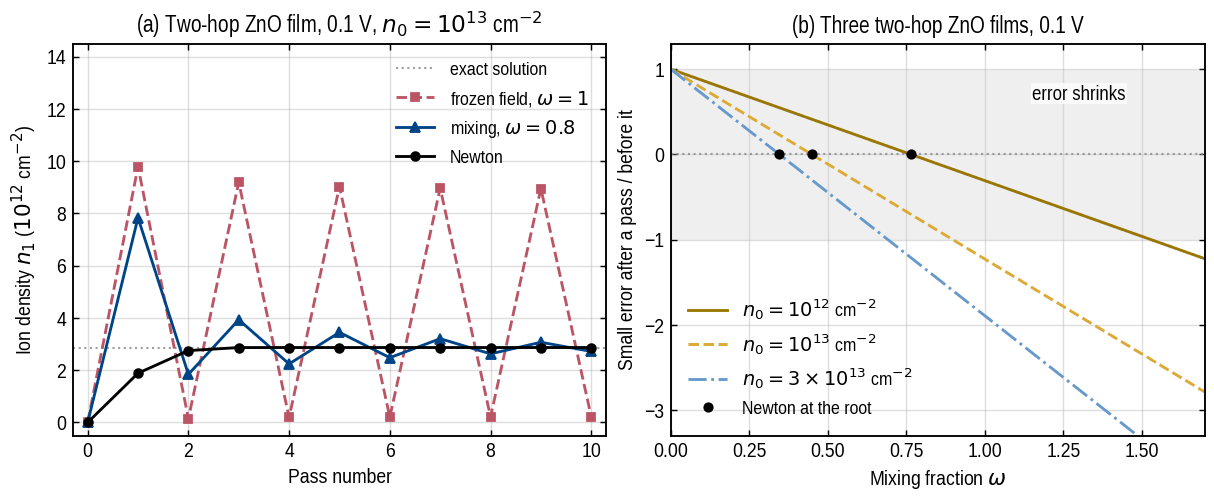

**Task.** Cover the legend of panel (b). Panel (a) follows one of its three films: which line belongs to it? Then find the mixing fraction Newton's method used on its first pass.

The model is a zinc oxide film at 300 K with three planes of doubly charged zinc ions, each treated as a smooth sheet, and no other charge. The outer densities are held at $n_0$ and zero; the middle one, $n_1$, is sought. Freezing the field and solving for the hopping balance turns a guess $n_1$ into a new value $F(n_1)$. Each pass then applies

$$n_1\to n_1+\omega\,[F(n_1)-n_1].$$

**Reasoning: the line**

Follow the blue triangles. They land alternately above and below the dotted solution, so the error factor is negative. For its size, compare two points on the same side: pass 4 lies about 0.6 below the solution and pass 6 about 0.4 below. Two passes multiply the error by roughly $0.4/0.6\approx0.67$, so one pass multiplies it by about $-0.8$.

Now go to $\omega=0.8$ in panel (b). Only the middle, dashed line is near that height. The same setting would almost finish the job in one pass for the solid line's film, if started close to the root, and would drive the dash-dotted film away from its root.

The solution itself gives a second test. More ions in the middle plane weaken the field that pulls ions in, so $F$ falls as $n_1$ rises. At the root its slope is $-\beta n_1$, with $\beta=0.428$ per $10^{12}$ cm$^{-2}$, and the error factor is

$$1-\omega(1+\beta n_1).$$

At $\omega=1$ this is just $-\beta n_1$. Multiply the height of the dotted line in (a) by 0.428, change the sign, and look for the result at $\omega=1$ in (b). The steepness of each line thus measures how many ions its middle plane holds.

**Reasoning: Newton's fraction**

All three runs in (a) start from an empty layer, so they share the same first $F$. The red square at pass 1 shows the full move, and any other run's height there, divided by the square's, is its mixing fraction. For Newton this is about $1.9/9.8\approx0.19$.

Newton sets $\omega=1/(1+|F'|)$, where $F'$ is the local slope of $F$. A fraction of 0.19 therefore means $|F'|\approx4$ in the empty layer, where the response is steepest: $F$ decays exponentially as ions accumulate. As the layer fills, the slope eases and Newton takes a larger share of the full move $F(n_1)-n_1$. The black points still climb by smaller and smaller steps, because the full move itself shrinks to zero at the root. The black dot on the dashed line marks the fraction reached there, more than twice the first one.

That dot sits at zero error factor, so the part of the error proportional to its size is removed and only higher-order terms remain. A fixed $\omega$ could do the same, but its best value differs from film to film and depends on the density being sought. Newton works it out from the current guess.